\section{The Riccati equation for the small--large coupling operator $X$}

\subsection{Conventions and premises}

We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are then in bohr, energies are in hartree, and the speed of light is $c=1/\alpha$, with $\alpha$ the fine-structure constant. The momentum operator is $\mathbf p=-i\nabla$. The Pauli matrices obey $\sigma_j\sigma_k=\delta_{jk}+i\epsilon_{jkl}\sigma_l$, and since the components of $\mathbf p$ commute, $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$.

Consider one electron with a static, real potential energy $V(\mathbf r)$ and no vector potential. In the standard representation, with the rest energy $c^2$ subtracted, the Dirac equation is $h\Psi=E\Psi$ with
\begin{equation}\label{eq:dirac}
h=\begin{pmatrix}h_{11}&h_{12}\\ h_{21}&h_{22}\end{pmatrix}
=\begin{pmatrix}V&c\,\boldsymbol\sigma\cdot\mathbf p\\ c\,\boldsymbol\sigma\cdot\mathbf p&V-2c^2\end{pmatrix},
\qquad
\Psi=\begin{pmatrix}\psi_L\\ \psi_S\end{pmatrix}.
\end{equation}
The large component $\psi_L$ and the small component $\psi_S$ are each two-component spinors. A state has \emph{positive energy} if $E+c^2>0$, so a bound state with $-c^2<E<0$ counts as a positive-energy state. We write $\mathcal H_+$ for the closed subspace spanned by all positive-energy states, bound and continuum.

The derivation rests on three premises.
\begin{enumerate}
\item The Hamiltonian $h$ is self-adjoint, and products of operators are applied to functions on which they are defined.
\item Each square-integrable two-component function is the large component of one, and no more than one, vector in $\mathcal H_+$.
\item Where we expand in $1/c$, the potential and the function acted on are held fixed, and the coupling operator is taken to be a formal power series that begins at order $1/c$. The symbol $O(c^{-n})$ refers to this series and makes no claim of convergence.
\end{enumerate}
The Riccati equation and the decoupling need the first two premises. The third enters with the iteration.

\subsection{The coupling operator}

The lower row of the Dirac equation can be solved for the small component wherever $E+2c^2-V$ is nonzero:
\begin{equation}\label{eq:elim}
\psi_S=\frac{c}{E+2c^2-V}\,\boldsymbol\sigma\cdot\mathbf p\,\psi_L .
\end{equation}
The operator in this relation contains $E$, so it changes from one energy level to the next.

Premise 2 supplies a relation that is common to all of $\mathcal H_+$. It says that the linear map $\Psi\mapsto\psi_L$ from $\mathcal H_+$ to the two-component functions has an inverse, which is again linear. Applying that inverse and keeping the lower component defines a linear operator $X$ with
\begin{equation}\label{eq:defX}
\psi_S=X\psi_L\qquad\text{for every }\Psi\in\mathcal H_+ .
\end{equation}
In other words, $\mathcal H_+$ is the graph of $X$: the set of all vectors with upper component $\phi$ and lower component $X\phi$. This graph is closed and $X$ is defined on the whole two-component space, so $X$ is bounded by the closed graph theorem and has a bounded adjoint $X^\dagger$.

\subsection{Derivation of the Riccati equation}

Take a positive-energy eigenstate and insert \eqref{eq:defX} into the two rows of the Dirac equation:
\begin{align}
(h_{11}+h_{12}X)\,\psi_L&=E\,\psi_L, \label{eq:upper}\\
(h_{21}+h_{22}X)\,\psi_L&=E\,X\psi_L. \label{eq:lower}
\end{align}
Apply $X$ from the left to \eqref{eq:upper}. Because $X$ is linear and $E$ is a number, the right-hand side becomes $EX\psi_L$, which is the right-hand side of \eqref{eq:lower}. The left-hand sides are therefore equal:
\begin{equation}\label{eq:onstate}
(h_{21}+h_{22}X)\,\psi_L=X\,(h_{11}+h_{12}X)\,\psi_L .
\end{equation}
The energy has dropped out.

To turn \eqref{eq:onstate} into an operator identity we need it for an arbitrary function $\phi$ in place of $\psi_L$. The vector $\Psi$ with components $\phi$ and $X\phi$ lies in $\mathcal H_+$. A spectral subspace of a self-adjoint operator is invariant under that operator, so $h\Psi$ lies in $\mathcal H_+$ too. By \eqref{eq:defX}, its lower component $(h_{21}+h_{22}X)\phi$ equals $X$ applied to its upper component $(h_{11}+h_{12}X)\phi$. This is \eqref{eq:onstate} for arbitrary $\phi$, including wave packets built from the continuum. Hence
\begin{equation}\label{eq:riccati}
\mathcal R(X)\equiv h_{21}+h_{22}X-Xh_{11}-Xh_{12}X=0 .
\end{equation}
An operator equation of this form, with constant, linear and quadratic terms, is called an algebraic Riccati equation.

Now insert the blocks of \eqref{eq:dirac}:
\begin{equation}
c\,\boldsymbol\sigma\cdot\mathbf p+(V-2c^2)X-XV-c\,X\,\boldsymbol\sigma\cdot\mathbf p\,X=0 .
\end{equation}
The two terms containing $V$ form the commutator $[V,X]=VX-XV$. Moving the rest-energy term to the other side gives the result,
\begin{equation}\label{eq:main}
\boxed{\,2c^2X=c\,\boldsymbol\sigma\cdot\mathbf p+[V,X]-c\,X\,\boldsymbol\sigma\cdot\mathbf p\,X\,}
\end{equation}
Neither an energy nor a state label appears in it. The operator $X$ depends on $V$ and $c$, and the same $X$ serves every positive-energy state.

\subsection{A solution decouples the Hamiltonian}

For any bounded operator $X$, define
\begin{equation}
W=\begin{pmatrix}1&-X^\dagger\\ X&1\end{pmatrix},
\qquad
W^\dagger W=WW^\dagger=\begin{pmatrix}1+X^\dagger X&0\\ 0&1+XX^\dagger\end{pmatrix}.
\end{equation}
Both diagonal blocks of $W^\dagger W$ are at least $1$, so the inverse square root exists and $U=W(W^\dagger W)^{-1/2}$ is unitary. The lower-left block of $W^\dagger hW$ is
\begin{equation}
\begin{pmatrix}-X&1\end{pmatrix}
\begin{pmatrix}h_{11}+h_{12}X\\ h_{21}+h_{22}X\end{pmatrix}
=\mathcal R(X),
\end{equation}
and the upper-right block is its adjoint. The factor $(W^\dagger W)^{-1/2}$ is block diagonal and invertible, so $U^\dagger hU$ is block diagonal if and only if $X$ satisfies \eqref{eq:riccati}. With $M=1+X^\dagger X$, the upper block is then
\begin{equation}\label{eq:hplus}
h_+=M^{-1/2}\left(h_{11}+h_{12}X+X^\dagger h_{21}+X^\dagger h_{22}X\right)M^{-1/2}.
\end{equation}
For the $X$ of \eqref{eq:defX} and any $\Psi\in\mathcal H_+$, the vector $W^\dagger\Psi$ has components $M\psi_L$ and $0$, so $U^\dagger\Psi$ has components $M^{1/2}\psi_L$ and $0$. The two-component operator $h_+$ therefore carries the positive-energy spectrum of $h$, with eigenfunctions $M^{1/2}\psi_L$. The expectation value of an observable $A$ is preserved when $A$ is replaced by $U^\dagger AU$ along with the states. This replacement is called the picture change.

\subsection{The positive-energy branch}

Equation \eqref{eq:main} is quadratic and does not by itself fix $X$, as the free electron shows. Set $V=0$ and take plane waves of definite helicity, on which $\boldsymbol\sigma\cdot\mathbf p$ acts as the number $k=\pm|\mathbf p|$, with $k\neq0$. If $X$ acts on such a wave as a number $x$, then \eqref{eq:main} reads $2c^2x=ck-ckx^2$, with the roots
\begin{equation}\label{eq:roots}
x_+=\frac{k}{c+\sqrt{c^2+k^2}},\qquad x_-=-\frac{1}{x_+}.
\end{equation}
By \eqref{eq:upper} the energy is $E=ckx$, which gives $E+c^2=\pm c\sqrt{c^2+k^2}$ for $x_\pm$. The root $x_+$ describes $\mathcal H_+$, while $x_-$ solves the same equation and describes the negative-energy states.

For large $c$, the root $x_-$ grows as $-2c/k$, whereas
\begin{equation}\label{eq:free}
x_+=\frac{c}{k}\left(\sqrt{1+\frac{k^2}{c^2}}-1\right)=\frac{k}{2c}-\frac{k^3}{8c^3}+O(c^{-5}).
\end{equation}
For the free electron, the condition $X=O(c^{-1})$ of premise 3 thus selects the positive-energy branch. The binomial series in \eqref{eq:free} converges for $|k|<c$ and diverges for $|k|>c$, so even at $V=0$ the expansion does not converge at all momenta.

\subsection{The first two iterations}

Divide \eqref{eq:main} by $2c^2$ and use the right-hand side to generate a sequence, starting from $X^{(0)}=0$:
\begin{equation}\label{eq:iter}
X^{(n+1)}=\frac{\boldsymbol\sigma\cdot\mathbf p}{2c}+\frac{[V,X^{(n)}]}{2c^2}-\frac{X^{(n)}\,\boldsymbol\sigma\cdot\mathbf p\,X^{(n)}}{2c}.
\end{equation}
The first step gives
\begin{equation}\label{eq:X1}
X^{(1)}=\frac{\boldsymbol\sigma\cdot\mathbf p}{2c}.
\end{equation}
The second step needs two identities. The product rule gives $[V,\boldsymbol\sigma\cdot\mathbf p]=i\,\boldsymbol\sigma\cdot(\nabla V)$, and $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$ gives $(\boldsymbol\sigma\cdot\mathbf p)^3=\boldsymbol\sigma\cdot\mathbf p\,p^2$. Therefore
\begin{equation}\label{eq:X2}
X^{(2)}=\frac{\boldsymbol\sigma\cdot\mathbf p}{2c}+\frac{i\,\boldsymbol\sigma\cdot(\nabla V)}{4c^3}-\frac{\boldsymbol\sigma\cdot\mathbf p\,p^2}{8c^3}.
\end{equation}
At $V=0$ this reproduces the two terms written in \eqref{eq:free}.

To find the order of the error, put $D_n=X-X^{(n)}$ and subtract \eqref{eq:iter} from the same relation for $X$:
\begin{equation}
D_{n+1}=\frac{[V,D_n]}{2c^2}-\frac{D_n\,\boldsymbol\sigma\cdot\mathbf p\,X+X^{(n)}\,\boldsymbol\sigma\cdot\mathbf p\,D_n}{2c}.
\end{equation}
Both $X$ and $X^{(n)}$ are $O(c^{-1})$, so each term on the right carries two more powers of $1/c$ than $D_n$. Since $D_0=X=O(c^{-1})$, induction gives $D_n=O(c^{-2n-1})$. The iteration thus fixes the formal series order by order, and in particular
\begin{equation}\label{eq:orders}
X=\frac{\boldsymbol\sigma\cdot\mathbf p}{2c}+O(c^{-3}),\qquad X=X^{(2)}+O(c^{-5}).
\end{equation}

\subsection{Illustration: the ground state of hydrogen}

Take a fixed point nucleus, $V=-1/r$. We first solve for the $1s_{1/2}$ state in closed form, then apply $X^{(1)}$ and $X^{(2)}$ to its large component and compare the results with its small component. All functions are evaluated at $r>0$.

\subsubsection*{The reference state}

With a constant spinor $\chi$ and $\hat{\mathbf r}=\mathbf r/r$, write
\begin{equation}
\psi_L=g(r)\,\chi,\qquad \psi_S=i f(r)\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi .
\end{equation}
The field $f\hat{\mathbf r}$ has divergence $f'+2f/r$ and no curl, where a prime denotes $d/dr$. The Pauli product rule then gives
\begin{equation}\label{eq:rules}
\boldsymbol\sigma\cdot\mathbf p\,(g\chi)=-ig'\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi,
\qquad
\boldsymbol\sigma\cdot\mathbf p\,(if\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi)=\left(f'+\frac{2f}{r}\right)\chi,
\end{equation}
and the Dirac equation becomes
\begin{equation}
-\frac{g}{r}+c\left(f'+\frac{2f}{r}\right)=Eg,
\qquad
-cg'-\left(\frac1r+2c^2\right)f=Ef .
\end{equation}
Try the nodeless pair $g=r^{-\delta}e^{-r}$ and $f=qg$, with constants $\delta$ and $q$; the normalisation cancels in all ratios below. Then $g'=-(1+\delta/r)g$. The terms in $1/r$ require $cq(2-\delta)=1$ and $q=c\delta$, and the constant terms require $E=-cq$ and $c-2c^2q=Eq$. The first three conditions give
\begin{equation}\label{eq:delta}
\frac{1}{c^2}=\delta(2-\delta),\qquad
\delta=1-\sqrt{1-\frac{1}{c^2}},\qquad q=c\delta,\qquad E=-c^2\delta,
\end{equation}
where we have taken the root for which $g$ is square integrable. The fourth condition reduces to $c\,[1-c^2\delta(2-\delta)]=0$ and is satisfied. As $E+c^2=c^2(1-\delta)>0$, the state belongs to $\mathcal H_+$.

\subsubsection*{The two iterates}

Define $f^{(n)}$ by $X^{(n)}\psi_L=if^{(n)}\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi$. Equations \eqref{eq:X1}, \eqref{eq:X2} and \eqref{eq:rules}, with $\nabla V=\hat{\mathbf r}/r^2$ and $p^2=-\nabla^2$, give
\begin{equation}
f^{(1)}=-\frac{g'}{2c}=\frac{1}{2c}\left(1+\frac{\delta}{r}\right)g,
\qquad
f^{(2)}=f^{(1)}+\frac{g}{4c^3r^2}-\frac{(\nabla^2g)'}{8c^3}.
\end{equation}
The derivatives needed are
\begin{align}
\nabla^2g&=g''+\frac{2g'}{r}=\left[1-\frac{2(1-\delta)}{r}-\frac{\delta(1-\delta)}{r^2}\right]g,\\
(\nabla^2g)'&=\left[-1+\frac{2-3\delta}{r}+\frac{(1-\delta)(2+3\delta)}{r^2}+\frac{\delta(1-\delta)(2+\delta)}{r^3}\right]g .
\end{align}
Collecting powers of $1/r$ gives $f^{(2)}=f^{(1)}+Bg/(8c^3)$, with
\begin{equation}
B=1-\frac{2-3\delta}{r}-\frac{\delta(1-3\delta)}{r^2}-\frac{\delta(1-\delta)(2+\delta)}{r^3}.
\end{equation}
We measure each iterate by its local relative error $\varepsilon_n=f^{(n)}/f-1$. Using $1/(2cq)=1-\delta/2$ and $1/c^2=\delta(2-\delta)$,
\begin{align}
\varepsilon_1&=\left(1-\frac{\delta}{2}\right)\left(1+\frac{\delta}{r}\right)-1, \label{eq:e1}\\
\varepsilon_2&=\left(1-\frac{\delta}{2}\right)\left(1+\frac{\delta}{r}+\frac{\delta(2-\delta)}{4}\,B\right)-1. \label{eq:e2}
\end{align}
The term linear in $\delta$ is $\delta(1/r-1/2)$ in $\varepsilon_1$. In $\varepsilon_2$ it is cancelled by the contribution $\delta(1-2/r)/2$ from $B$. With $\delta=1/(2c^2)+O(c^{-4})$, the leading terms at fixed $r$ are
\begin{equation}\label{eq:lead}
\varepsilon_1=\frac{2-r}{4c^2r}+O(c^{-4}),
\qquad
\varepsilon_2=-\frac{r^3-4r^2+r+2}{8c^4r^3}+O(c^{-6}).
\end{equation}
Since $f$ is itself of order $1/c$, the absolute errors are of order $c^{-3}$ and $c^{-5}$, in agreement with \eqref{eq:orders}.

This agreement holds point by point and is not uniform in $r$. Near the nucleus $f^{(2)}$ grows as $r^{-3-\delta}$, so $\int|f^{(2)}|^2r^2\,dr$ diverges, although $f$ is square integrable. For $r\ll1$ the leading terms in \eqref{eq:lead} reduce to $1/(2c^2r)$ and $-1/(4c^4r^3)$, whose magnitudes are equal at $r=1/(\sqrt2\,c)$.

\subsubsection*{Numbers}

For $c=137.036$, equation \eqref{eq:delta} gives $\delta=2.6626 \times 10^{-5}$, an energy $E=-0.5000067$ hartree and a small-to-large ratio $q=0.00364872$. Equations \eqref{eq:e1} and \eqref{eq:e2} give the following errors.

\begin{center}
\begin{tabular}{ccc}
\hline
$r$ (bohr) & $\varepsilon_1$ & $\varepsilon_2$\\
\hline
$0.001$ & $0.0266$ & $-0.709$\\
$0.01$ & $0.00265$ & $-7.12 \times 10^{-4}$\\
$0.1$ & $2.53 \times 10^{-4}$ & $-7.31 \times 10^{-7}$\\
$0.5$ & $3.99 \times 10^{-5}$ & $-4.61 \times 10^{-9}$\\
$3$ & $-4.44 \times 10^{-6}$ & $5.25 \times 10^{-11}$\\
\hline
\end{tabular}
\end{center}

The second iteration reduces the magnitude of the error at the four larger radii, by a factor of $8700$ at $r=0.5$ bohr, and increases it at the smallest radius. Between the two smallest radii, the errors \eqref{eq:e1} and \eqref{eq:e2} have equal magnitude at $r=0.00517$ bohr, within one percent of the estimate $1/(\sqrt2\,c)=0.00516$ bohr.

Both errors grow towards the nucleus, $|\varepsilon_1|$ as $1/r$ and $|\varepsilon_2|$ as $1/r^3$, so on logarithmic axes they form two nearly straight lines that cross close to the marked radius $1/(\sqrt2\,c)$. The curves are the magnitudes of \eqref{eq:e1} and \eqref{eq:e2} for the hydrogen ground state at $c=137.036$, drawn out to $r=0.5$ bohr. To the right of the crossing the second iteration improves the small component, and to the left it makes it worse.

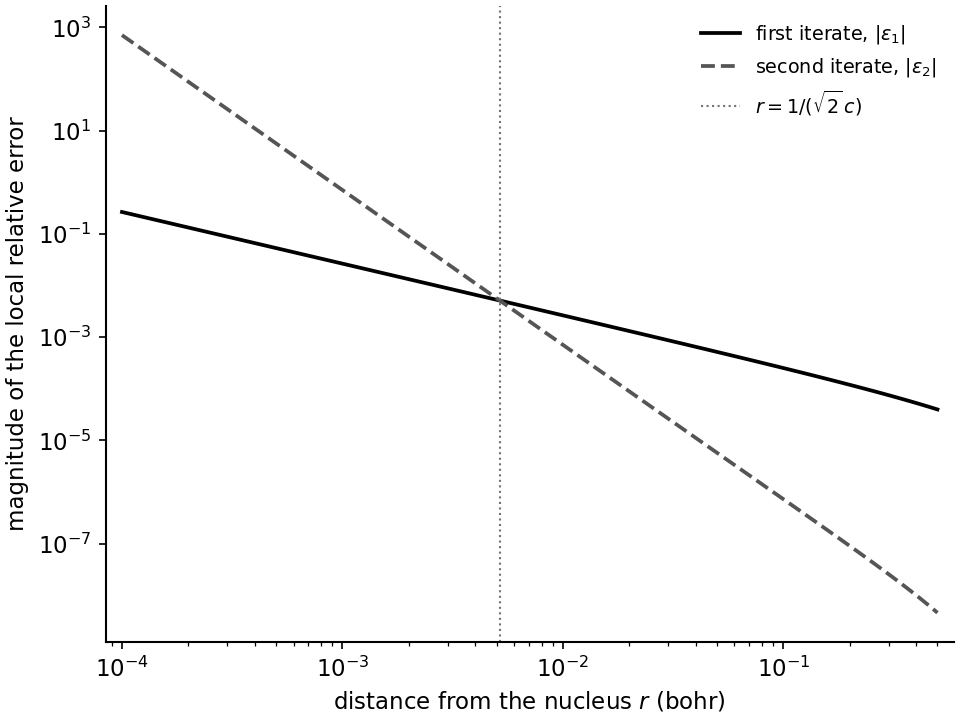

